# Resistivity minimum of a B2 compound with thermal antisites

## Conventions and the claim

I consider a model B2 compound AB intended as a conductor line. It has two sublattices of $N$ sites each. In perfect order, A atoms fill the sublattice $\alpha$ and B atoms fill the sublattice $\beta$. Every site holds one atom, so there are no vacancies and no interstitials.

I count the two kinds of antisite per site of the sublattice on which they sit:

- $x$ is the fraction of $\beta$ sites that hold an A atom;
- $y$ is the fraction of $\alpha$ sites that hold a B atom.

The number of A atoms is $N(1-y)+Nx$, and the total number of atoms is $2N$. The atomic fraction of A is therefore

$$c_A=\frac12+\delta,\qquad \delta=\frac{x-y}{2}.$$

Positive $\delta$ means an excess of A, and negative $\delta$ an excess of B. I call $\delta$ the A-excess.

For the resistivity I take

$$\rho_{\rm tot}=\rho_0+\rho,\qquad \rho=ax+by,\qquad a,b>0,$$

where $\rho_0$ does not depend on composition. The coefficient $a$ belongs to A atoms on $\beta$ sites, and $b$ to B atoms on $\alpha$ sites. Both are resistivities per unit sublattice fraction. The temperature $T$ is the one at which the antisites last reached equilibrium. After that they are frozen in, and $\rho$ is evaluated with the frozen $x$ and $y$.

Let $E>0$ be the energy needed to make one antisite of each kind by exchanging an A atom and a B atom between well separated sites. With $K=e^{-E/k_BT}$, I claim that for dilute antisites

$$\boxed{\;\rho_{\min}=2\sqrt{abK},\qquad \delta^*=\frac{b-a}{2}\sqrt{\frac{K}{ab}}\;}$$

The sign of $\delta^*$ rests on the convention for $x$ and $y$. If $a>b$, an A atom on the wrong sublattice costs more resistivity than a misplaced B atom, and the minimum lies on the B-rich side.

## First derivation: closed crystal, fixed composition

Here I hold the numbers of A and B atoms fixed, find the antisite fractions from the free energy, write $\rho$ as a function of $\delta$, and differentiate.

**Energy.** Let $e_A$ be the energy change when the B atom on a $\beta$ site is replaced by an A atom, with the removed and added atoms referred to fixed reservoirs. Let $e_B$ be the corresponding change when a B atom replaces the A atom on an $\alpha$ site. For antisites that do not interact, the energy relative to perfect order is

$$U=N(e_Ax+e_By).$$

Making one antisite of each kind returns to each reservoir exactly what was taken from it. The reference energies cancel in the sum, and $e_A+e_B=E$.

**Entropy.** The $Nx$ misplaced A atoms can be arranged on the $N$ sites of $\beta$ independently of the $Ny$ misplaced B atoms on $\alpha$. The number of arrangements is

$$W=\binom{N}{Nx}\binom{N}{Ny}.$$

With Stirling's formula for large $N$, the free energy per site of one sublattice is

$$\frac{F}{N}=e_Ax+e_By+k_BT\big[x\ln x+(1-x)\ln(1-x)+y\ln y+(1-y)\ln(1-y)\big].$$

**Equilibrium.** At fixed composition $x-y=2\delta$ is fixed, so $dy=dx$. The derivative of $F/N$ along this line is

$$E+k_BT\ln\frac{xy}{(1-x)(1-y)}.$$

The second derivative is

$$k_BT\left[\frac1{x(1-x)}+\frac1{y(1-y)}\right]>0,$$

so a zero of the first derivative is the minimum of $F$. Such a zero exists, because the logarithm runs from $-\infty$ to $+\infty$ between the ends of the allowed interval of $x$. Hence

$$\frac{xy}{(1-x)(1-y)}=e^{-E/k_BT}=K.$$

For $x\ll1$ and $y\ll1$ the denominator tends to 1, which leaves the dilute law

$$xy=K.$$

The separate energies $e_A$ and $e_B$ have dropped out. At a fixed composition, the pair energy and the temperature determine the product of the two populations.

**Populations as functions of composition.** I now have the difference and the product of two positive numbers. Their sum follows from

$$(x+y)^2=(x-y)^2+4xy=4(\delta^2+K).$$

With $S=\sqrt{\delta^2+K}$ this gives

$$x=S+\delta,\qquad y=S-\delta.$$

Both are positive, since $S>|\delta|$. At $\delta=0$ both equal $\sqrt K$, so the stoichiometric crystal contains equal numbers of the two antisites.

**Resistivity as a function of composition.** Substitution yields

$$\rho(\delta)=(a-b)\,\delta+(a+b)\sqrt{\delta^2+K}.$$

Its derivatives are

$$\rho'(\delta)=(a-b)+(a+b)\frac{\delta}{S},\qquad \rho''(\delta)=(a+b)\frac{K}{S^3}>0.$$

The curve is convex, so a stationary point is its single minimum. Already at stoichiometry $\rho'(0)=a-b$, which differs from zero unless $a=b$. This is the origin of the shift: at $\delta=0$ a small change of composition exchanges one kind of antisite for the other, in equal amounts to first order, and the exchange pays if the two scatter differently.

**Position of the minimum.** Setting $\rho'=0$ gives

$$\frac{\delta}{\sqrt{\delta^2+K}}=\frac{b-a}{a+b}.$$

The two sides must have the same sign, so $\delta$ has the sign of $b-a$. Squaring and collecting terms,

$$\delta^2\big[(a+b)^2-(b-a)^2\big]=(b-a)^2K.$$

The bracket equals $4ab$. With the sign already fixed,

$$\delta^*=\frac{b-a}{2}\sqrt{\frac{K}{ab}}.$$

**Value at the minimum.** The stationarity condition also gives $S^*=\delta^*(a+b)/(b-a)$ for $a\ne b$, that is

$$S^*=\frac{a+b}{2}\sqrt{\frac{K}{ab}}.$$

For $a=b$ this formula gives $\sqrt K$, which agrees with $\delta^*=0$. Therefore

$$\rho_{\min}=\frac12\sqrt{\frac{K}{ab}}\,\big[(a+b)^2-(a-b)^2\big]=\frac12\sqrt{\frac{K}{ab}}\;4ab=2\sqrt{abK}.$$

This completes the first derivation.

**The limit without thermal antisites.** If $K\to0$ at fixed $\delta$, then $S\to|\delta|$. The resistivity becomes $2a\delta$ on the A-rich side and $2b|\delta|$ on the B-rich side. These two straight lines meet in a kink at stoichiometry. Thermal antisites round the kink over a composition range of order $\sqrt K$, and the unequal slopes put the lowest point of the rounded curve on the side of the smaller slope.

## Second derivation: open crystal, exchange with a reservoir

Now I let the crystal exchange A atoms for B atoms with a reservoir. The composition is an outcome, and the control variable is the exchange potential $\mu=\mu_A-\mu_B$, measured from the same references as $e_A$ and $e_B$. I use neither the configuration count nor a derivative of the resistivity.

**One site at a time.** Since the antisites do not interact, the grand partition function is a product over sites. A $\beta$ site has two states. Relative to the state with a B atom, the state with an A atom has the Boltzmann weight $e^{-(e_A-\mu)/k_BT}$. An $\alpha$ site also has two states, and its antisite state has the relative weight $e^{-(e_B+\mu)/k_BT}$, because there a B atom enters and an A atom leaves. The ratios of the occupation probabilities are

$$\frac{x}{1-x}=e^{-(e_A-\mu)/k_BT},\qquad \frac{y}{1-y}=e^{-(e_B+\mu)/k_BT}.$$

For dilute antisites the left-hand sides become $x$ and $y$.

**A symmetric control variable.** I shift and scale the exchange potential,

$$u=\frac{1}{k_BT}\left(\mu-\frac{e_A-e_B}{2}\right).$$

The exponent for $x$ is then $-E/(2k_BT)+u$, and the exponent for $y$ is $-E/(2k_BT)-u$. So

$$x=\sqrt K\,e^{u},\qquad y=\sqrt K\,e^{-u}.$$

Raising $u$ multiplies one population and divides the other by the same factor. The A-excess is

$$\delta=\frac{x-y}{2}=\sqrt K\,\sinh u.$$

The hyperbolic sine increases strictly and takes every real value. Within the dilute range each composition thus belongs to one value of $u$, and minimising over $u$ is the same as minimising over composition.

**Resistivity as one hyperbolic cosine.** The resistivity is

$$\rho=\sqrt K\,\big(a\,e^{u}+b\,e^{-u}\big).$$

I define $u_0=\tfrac12\ln(b/a)$, so that $e^{u_0}=\sqrt{b/a}$. Then

$$a\,e^{u}=\sqrt{ab}\;e^{u-u_0},\qquad b\,e^{-u}=\sqrt{ab}\;e^{-(u-u_0)},$$

and the sum is

$$\rho=2\sqrt{abK}\,\cosh(u-u_0).$$

A hyperbolic cosine of a real argument is at least 1, and it equals 1 when its argument is zero and nowhere else. The minimum can be read off without differentiation:

$$\rho_{\min}=2\sqrt{abK}\quad\text{at}\quad u=u_0.$$

**Composition at the minimum.** From $\delta=\sqrt K\sinh u$,

$$\delta^*=\sqrt K\,\sinh u_0=\frac{\sqrt K}{2}\left(\sqrt{\frac ba}-\sqrt{\frac ab}\right)=\frac{b-a}{2}\sqrt{\frac{K}{ab}}.$$

Both parts of the claim are recovered.

**What this form adds.** At $u=u_0$ the populations are $x^*=\sqrt{Kb/a}$ and $y^*=\sqrt{Ka/b}$, so

$$ax^*=by^*=\sqrt{abK}.$$

At the minimum the two kinds of antisite contribute equally to the resistivity. The stronger scatterer is the rarer one, in inverse proportion to its strength.

The cosine is even about $u_0$. Stoichiometry is $u=0$, and its mirror point is $u=2u_0$, where the resistivity has the same value $(a+b)\sqrt K$. The A-excess at the mirror point is

$$\delta_m=\sqrt K\,\sinh 2u_0=\frac{b^2-a^2}{2ab}\sqrt K.$$

For $a\ne b$, every composition strictly between $\delta=0$ and $\delta=\delta_m$ has a lower resistivity than the stoichiometric crystal. This is a composition window for the line.

## The model with $a=3b$

I take an assumed pair energy $E=$ 1 eV, an assumed ratio $a/b=$ 3, and an assumed $b=$ 100 μΩ cm per unit sublattice fraction. The same $a$ and $b$ are used for every equilibration temperature. The general formulas reduce to

$$\delta^*=-\sqrt{K/3},\qquad \rho_{\min}=2\sqrt3\,b\sqrt K,\qquad \rho(0)=4b\sqrt K.$$

The minimum lies on the B-rich side. The table gives $\delta^*$ in atomic percent and the antisite resistivities in μΩ cm, without $\rho_0$.

| $T$ (kelvin) | $K$ | $\delta^*$ (at.%) | $\rho_{\min}$ | $\rho(0)$ |
|---|---|---|---|---|
| 700 | 6.31 × 10⁻⁸ | −0.0145 | 0.0870 | 0.101 |
| 1000 | 9.12 × 10⁻⁶ | −0.174 | 1.05 | 1.21 |
| 1300 | 1.33 × 10⁻⁴ | −0.665 | 3.99 | 4.61 |

At 1000 kelvin the populations at the minimum are $x^*=$ 0.174 % and $y^*=$ 0.523 %. Half their difference reproduces the tabulated shift. The window in which the line has a lower resistivity than at stoichiometry runs from $\delta=$ −0.403 at.% to zero.

The rounded curve has its minimum on the B-rich side, and throughout the window it runs below the horizontal line at $\rho(0)$. It shows the antisite resistivity, without $\rho_0$, against the A-excess at $T=$ 1000 kelvin, with $E=$ 1 eV, $a/b=$ 3 and $b=$ 100 μΩ cm. The two straight lines are the limit $K\to0$ for the same $a$ and $b$, with its kink at stoichiometry.

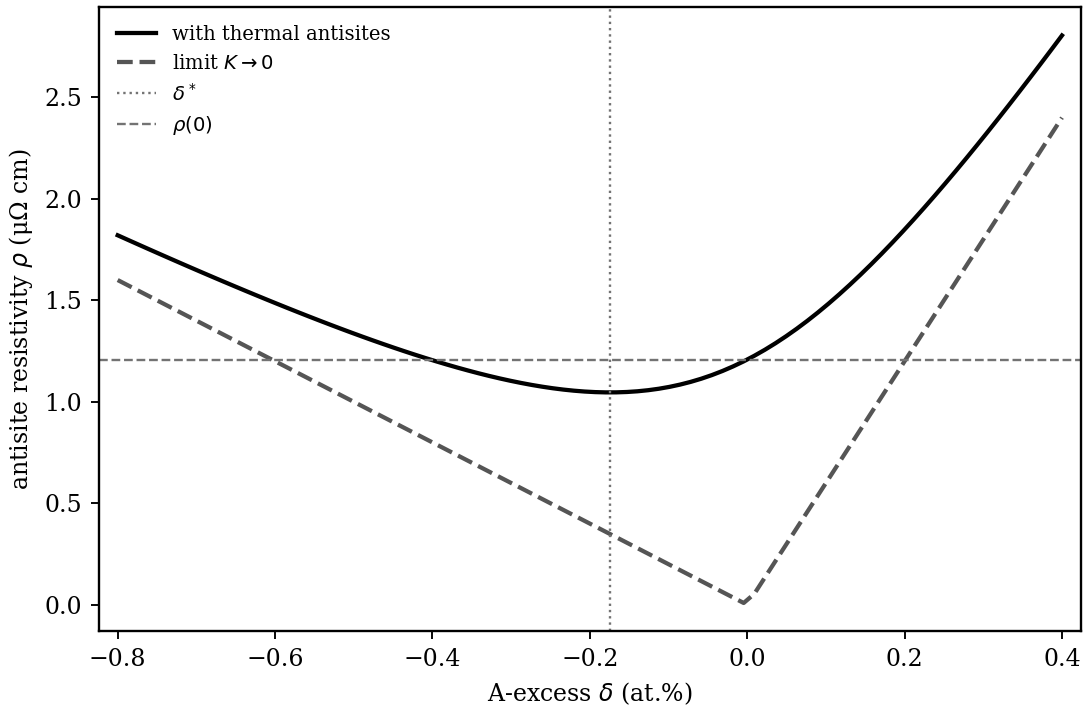

The ratio of the stoichiometric to the minimum antisite resistivity is

$$\frac{\rho(0)}{\rho_{\min}}=\frac{a+b}{2\sqrt{ab}}=\cosh u_0,$$

which is 1.15 here. It contains no $K$, so it is the same in all three rows. Moving from stoichiometry to the optimum removes 13.4 % of the stoichiometric antisite resistivity and leaves $\rho_0$ unchanged.

Both $|\delta^*|$ and $\rho_{\min}$ are proportional to $\sqrt K=e^{-E/2k_BT}$. Their activation energy is half the pair energy. Between the first and the last row both grow by the factor 45.9.

## What each route assumes

**Shared premises.** Both routes assume

1. two sublattices of equal size, with antisites as the sole point defects;
2. antisites that do not interact, so that $E$ is independent of composition;
3. no change of vibrational entropy on forming a pair; a change $\Delta S$ that is independent of composition would multiply $K$ by $e^{\Delta S/k_B}$ and leave both boxed formulas intact;
4. equilibrium at $T$, followed by freezing;
5. a resistivity linear in $x$ and $y$, with constant positive $a$ and $b$ and constant $\rho_0$;
6. dilute antisites. At the minimum this requires both $\sqrt{Kb/a}\ll1$ and $\sqrt{Ka/b}\ll1$, which is a stronger demand than $K\ll1$ when $a$ and $b$ are very different.

**The closed-crystal route** also assumes that the composition is fixed and uniform, and that $N$ is large enough for Stirling's formula. It needs a differentiable $\rho(\delta)$. In return it delivers the whole curve against composition and shows its convexity.

**The open-crystal route** assumes a reservoir that sets $\mu$. Stirling's formula is not needed, since each site is treated separately. The composition is then a mean value. The sites are independent, so the variance of the number of A atoms is $N[x(1-x)+y(1-y)]$, and the standard deviation of $c_A$ is

$$\frac{1}{2}\sqrt{\frac{x(1-x)+y(1-y)}{N}}.$$

It vanishes as $N\to\infty$, and in that limit I may identify the mean composition with the fixed composition of the first route.

**The price of the dilute law.** Premise 6 can be removed while the others are kept. Let $X=x/(1-x)$, $Y=y/(1-y)$ and $s=\sqrt K$. The full equilibrium law is $XY=s^2$, with $X=se^u$ and $Y=se^{-u}$, and

$$\rho=\frac{aX}{1+X}+\frac{bY}{1+Y}.$$

Since $dX/du=X$ and $dY/du=-Y$, stationarity requires

$$\frac{aX}{(1+X)^2}=\frac{bY}{(1+Y)^2}.$$

I take positive square roots, multiply out, and use $\sqrt{XY}=s$:

$$\sqrt X\,(\sqrt a-s\sqrt b)=\sqrt Y\,(\sqrt b-s\sqrt a).$$

I require $s<\sqrt{a/b}$ and $s<\sqrt{b/a}$, so that both brackets are positive. Then there is one solution, $X=sr$ and $Y=s/r$, with $r=(\sqrt b-s\sqrt a)/(\sqrt a-s\sqrt b)$. Under the same conditions $d\rho/du$ is negative for $u\to-\infty$ and positive for $u\to+\infty$, so the solution is a minimum. Converting back to site fractions,

$$x=\frac{s(\sqrt b-s\sqrt a)}{\sqrt a\,(1-s^2)},\qquad y=\frac{s(\sqrt a-s\sqrt b)}{\sqrt b\,(1-s^2)}.$$

In the difference $x-y$ the terms in $s^2$ of the numerators cancel. The results are

$$\delta^*_{\rm full}=\frac{1}{1-K}\;\frac{b-a}{2}\sqrt{\frac{K}{ab}},\qquad \rho_{\min,\rm full}=\frac{2\sqrt{abK}-(a+b)K}{1-K}.$$

The dilute shift is corrected by the factor $1/(1-K)$, whereas the leading relative correction to the minimum resistivity is $-(a+b)\sqrt K/(2\sqrt{ab})$, of order $\sqrt K$. For the model at 1300 kelvin, the full law increases the size of the shift by 0.0133 % and lowers the minimum antisite resistivity by 1.32 %. Of the two boxed formulas, the one for the composition is the less sensitive to the dilute premise in this model.